\section*{Counting mobile ions from the area of a slow voltage sweep}

\textbf{Lecturer.} Take a capacitor with an oxide between a gate and a counter electrode. Ramp the gate voltage $V$ upwards, at constant rate $a=dV/dt>0$, from $V_1$ to $V_2$, and record the current $I$ into the gate. Suppose positive mobile ions of total charge $Q_m$ sit at the gate interface at the start and at the opposite interface at the end. The claim is that the area between $I/a$ and the ion-free low-frequency capacitance curve is $Q_m$, provided the ions leave the surface potential unchanged at the two end points.

\textbf{Student.} The ions never enter the gate. Why should a current in the gate wire count them?

\textbf{Lecturer.} Because they change the charge that the gate must hold at a given voltage. Here are the premises.
\begin{enumerate}
\item The problem is one-dimensional. The plates have area $S$; the oxide has thickness $d$ and uniform permittivity $\varepsilon$. The coordinate $x$ runs from the gate, $x=0$, to the counter electrode, $x=d$.
\item The oxide charge consists of the mobile ions. Their charge per unit depth is $\lambda(x,t)\ge 0$, and its integral $Q_m$ stays constant.
\item Neither ions nor electrons cross an oxide interface. All current in the gate wire therefore changes the gate charge $Q_G$, so $I=dQ_G/dt$.
\item The gate is a metal with no field inside. The counter electrode may be a semiconductor with a potential drop $\psi_s$ at its surface, or a metal with $\psi_s=0$.
\end{enumerate}
Count the field $E$ as positive when it points from the gate to the counter electrode. Gauss's law, applied from inside the gate to depth $x$, gives
\begin{equation}
\varepsilon S\,E(x)=Q_G+\int_0^x\lambda(x')\,dx' .
\end{equation}

\textbf{Student.} That is a field, and the ramp controls a voltage.

\textbf{Lecturer.} So integrate the field across the oxide. In the double integral, a charge at $x'$ contributes for every $x$ between $x'$ and $d$, which is a length $d-x'$. With $C_{ox}=\varepsilon S/d$,
\begin{equation}
V_{ox}=\int_0^d E\,dx=\frac{Q_G}{C_{ox}}+\frac{1}{C_{ox}}\int_0^d\left(1-\frac{x}{d}\right)\lambda\,dx .
\end{equation}
Define the centroid of the ions by
\begin{equation}
\bar x=\frac{1}{Q_m}\int_0^d x\,\lambda\,dx .
\end{equation}
The last integral in the voltage is then $Q_m(1-\bar x/d)$. The gate voltage is the sum $V=\Phi+\psi_s+V_{ox}$, where $\Phi$ is the constant contact-potential term of the two electrodes. Solving for the gate charge gives
\begin{equation}
Q_G=C_{ox}\,(V-\Phi-\psi_s)-Q_m\left(1-\frac{\bar x}{d}\right).
\end{equation}

\textbf{Student.} So ions at the gate reduce $Q_G$ by their full charge, and ions at the far interface do not appear in the last term at all?

\textbf{Lecturer.} Yes. Set $\bar x=0$ and the last term is $-Q_m$; set $\bar x=d$ and it is zero. Moving the ions across at fixed $V$ and $\psi_s$ makes the wire supply a charge $+Q_m$ to the gate.

\textbf{Student.} But $V$ is not fixed. The ramp charges the capacitor as well.

\textbf{Lecturer.} That is the part to subtract. Since $dV=a\,dt$,
\begin{equation}
\int_{V_1}^{V_2}\frac{I}{a}\,dV=\int_{t_1}^{t_2}\frac{dQ_G}{dt}\,dt=Q_G(t_2)-Q_G(t_1).
\end{equation}
Now take the same capacitor without ions, with its electrodes in equilibrium at each voltage. Mark its quantities with a superscript zero:
\begin{equation}
Q_G^0(V)=C_{ox}\,\bigl[V-\Phi-\psi_s^0(V)\bigr],\qquad C_{lf}(V)=\frac{dQ_G^0}{dV}.
\end{equation}
The area under $C_{lf}$ is $Q_G^0(V_2)-Q_G^0(V_1)$. Let $\eta_i=\psi_s(t_i)-\psi_s^0(V_i)$ be the change in surface potential that the ions cause at end point $i$. When the two areas are subtracted, the terms in $V$ and $\Phi$ cancel:
\begin{equation}
A\equiv\int_{V_1}^{V_2}\left(\frac{I}{a}-C_{lf}\right)dV
=Q_m\,\frac{\bar x_2-\bar x_1}{d}-C_{ox}\,(\eta_2-\eta_1).
\end{equation}

\textbf{Student.} Then the area is not $Q_m$ in general.

\textbf{Lecturer.} It becomes $Q_m$ under the two conditions in the claim. Complete transfer means $\bar x_1=0$ and $\bar x_2=d$. Ion-independent surface potentials at the end points mean $\eta_1=\eta_2=0$. Hence
\begin{equation}
\boxed{\;\int_{V_1}^{V_2}\left(\frac{I}{a}-C_{lf}\right)dV=Q_m\;}
\end{equation}

\textbf{Student.} You might be told that the surface potentials are \emph{nearly} independent of the ions. What does that buy?

\textbf{Lecturer.} A bound. If $|\eta_1|\le\eta$ and $|\eta_2|\le\eta$, the triangle inequality gives, for complete transfer,
\begin{equation}
|A-Q_m|\le 2\,C_{ox}\,\eta .
\end{equation}
With two metal plates $\psi_s$ and $\psi_s^0$ both vanish, so $\eta=0$ and this error is absent. The ion-free curve is then the constant $C_{lf}=C_{ox}$.

\textbf{Student.} The rate $a$ cancelled. Why insist on a slow ramp?

\textbf{Lecturer.} The area depends on the end states, and the ions need time to reach the second one. If the ramp ends while they are still on their way, then $\bar x_2<d$ and, between metal plates, the area falls short by the factor $(\bar x_2-\bar x_1)/d$. With a semiconductor electrode, the ramp must also let its surface charge reach the equilibrium assumed at the end points.

\textbf{Student.} And on the way down? The ions go back, so shouldn't the area change sign?

\textbf{Lecturer.} Two signs change. Run from $V_2$ to $V_1$ with $a<0$, and let the ions return from $x=d$ to $x=0$. With $\eta_1=\eta_2=0$ the same subtraction gives
\begin{equation}
\int_{V_2}^{V_1}\left(\frac{I}{a}-C_{lf}\right)dV=-Q_m .
\end{equation}
Exchanging the limits turns this into $+Q_m$. Plotted against rising $V$, each branch of the triangular sweep has the area $Q_m$.

\textbf{Student.} I still object to ``all ions at the interface''. At a finite temperature they form a layer of some thickness.

\textbf{Lecturer.} Then let us bound its effect for two plates of the same metal, so that $\Phi=0$ and $\psi_s=0$, and for end points $V_1=-V_0$ and $V_2=+V_0$. Add these premises: the ions carry one elementary charge $e$ each, obey drift and diffusion in the mean field with the Einstein relation, and are in equilibrium at both end points. Let $Q_m\le C_{ox}V_0/2$, and write $V_T=k_BT/e$. Zero ion flux at $+V_0$ requires
\begin{equation}
V_T\,\frac{d\lambda}{dx}=\lambda E .
\end{equation}
Multiply by $d-x$ and integrate, taking the left side by parts:
\begin{equation}
\int_0^d(d-x)\,\lambda E\,dx=V_T\,\bigl[Q_m-d\,\lambda(0)\bigr]\le V_T\,Q_m .
\end{equation}

\textbf{Student.} The field is still under the integral, and the ions themselves alter it.

\textbf{Lecturer.} Since $\lambda\ge0$, Gauss's law shows that the field cannot decrease from the gate inwards, so $E(x)\ge E(0)$. The voltage equation supplies a lower limit for $E(0)$:
\begin{equation}
E(0)\,d=\frac{Q_G}{C_{ox}}=V_0-\frac{Q_m}{C_{ox}}\left(1-\frac{\bar x_2}{d}\right)\ge V_0-\frac{Q_m}{C_{ox}}\ge\frac{V_0}{2}.
\end{equation}
So $E(0)$ is positive, and replacing $E(x)$ by $E(0)$ lowers the integral. It follows that $E(0)\,Q_m(d-\bar x_2)\le V_TQ_m$, and therefore
\begin{equation}
1-\frac{\bar x_2}{d}\le\frac{V_T}{E(0)\,d}\le\frac{2V_T}{V_0}.
\end{equation}
At $-V_0$ the reflection $x\to d-x$ gives the same bound for $\bar x_1/d$. Put both into $A=Q_m(\bar x_2-\bar x_1)/d$. Because $0\le\bar x\le d$, the area cannot exceed $Q_m$, so
\begin{equation}
Q_m\left(1-\frac{4V_T}{V_0}\right)\le A\le Q_m .
\end{equation}
For $V_0>4V_T$ this can be turned round:
\begin{equation}
A\le Q_m\le\frac{A}{1-4V_T/V_0}.
\end{equation}

\textbf{Student.} Good. Now show me sodium ions in a deposited TEOS oxide.

\textbf{Lecturer.} Take a model capacitor with that oxide between two plates of one metal, and Na$^+$ as the mobile ion. The plate area is 0.01 cm$^2$, the thickness is 500 nm, and the relative permittivity is assumed to be 3.9. The temperature is 573 K. After a hold at $-V_0$, the voltage rises to $+V_0$ at 50 mV/s, with $V_0=$ 10 V. I assume that the premises of the bound hold, including equilibrium at both end points and $Q_m\le C_{ox}V_0/2$.

The geometric capacitance is 69.1 pF, so the ion-free current is $aC_{ox}=$ 3.45 pA. In a made-up record, the current exceeds this baseline by a triangular hump. The hump starts at 0 V, ends at 4 V and has its peak midway, at a height $I_p=$ 4 pA above the baseline.

\textbf{Student.} With base width $w$, the area of the hump in the current plot is $I_pw/2$. Dividing by the ramp rate turns it into a charge.

\textbf{Lecturer.} Yes:
\begin{equation}
A=\frac{I_p\,w}{2a}=160\ \mathrm{pC}.
\end{equation}
For complete transfer this is $Q_m$. Dividing by $eS$ gives 998.6 Na$^+$ ions per square micrometre.

Moving the ions across makes the wire supply the extra charge $Q_m$ to the gate, and integrating the made-up record shows this along the upward sweep. The plot gives the gate charge $Q_G$ against $V$ for complete transfer at 50 mV/s, with the ion-free line $C_{ox}V$ for comparison. Before the hump the curve with ions runs 160 pC below the ion-free line; between 0 V and 4 V it closes this gap, and from there on the two coincide.

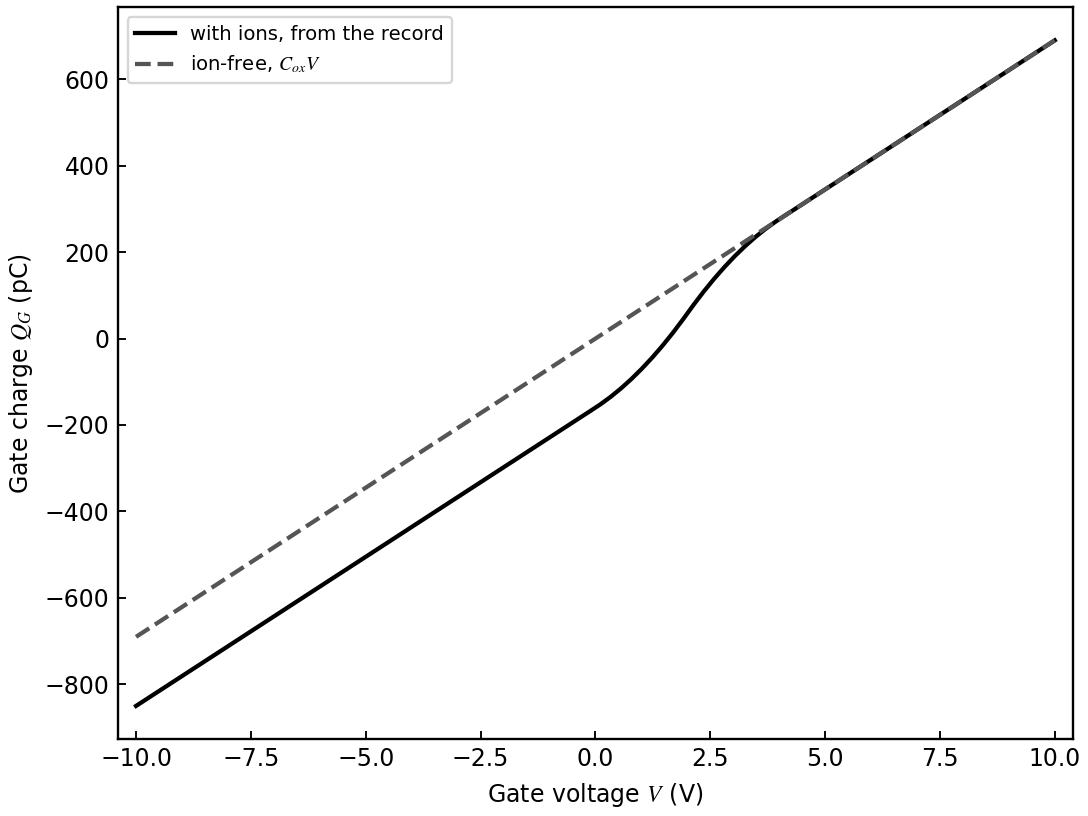

\textbf{Student.} And with the layers of finite thickness?

\textbf{Lecturer.} The thermal voltage $V_T$ is 49.4 mV, so $4V_T/V_0$ is 1.98 percent. The charge $Q_m$ then lies between 160.0 pC and 163.2 pC. The upper value is below $C_{ox}V_0/2=$ 345 pC, consistent with the assumed limit. For this model capacitor the record therefore corresponds to between 998.6 and 1019 mobile Na$^+$ ions per square micrometre.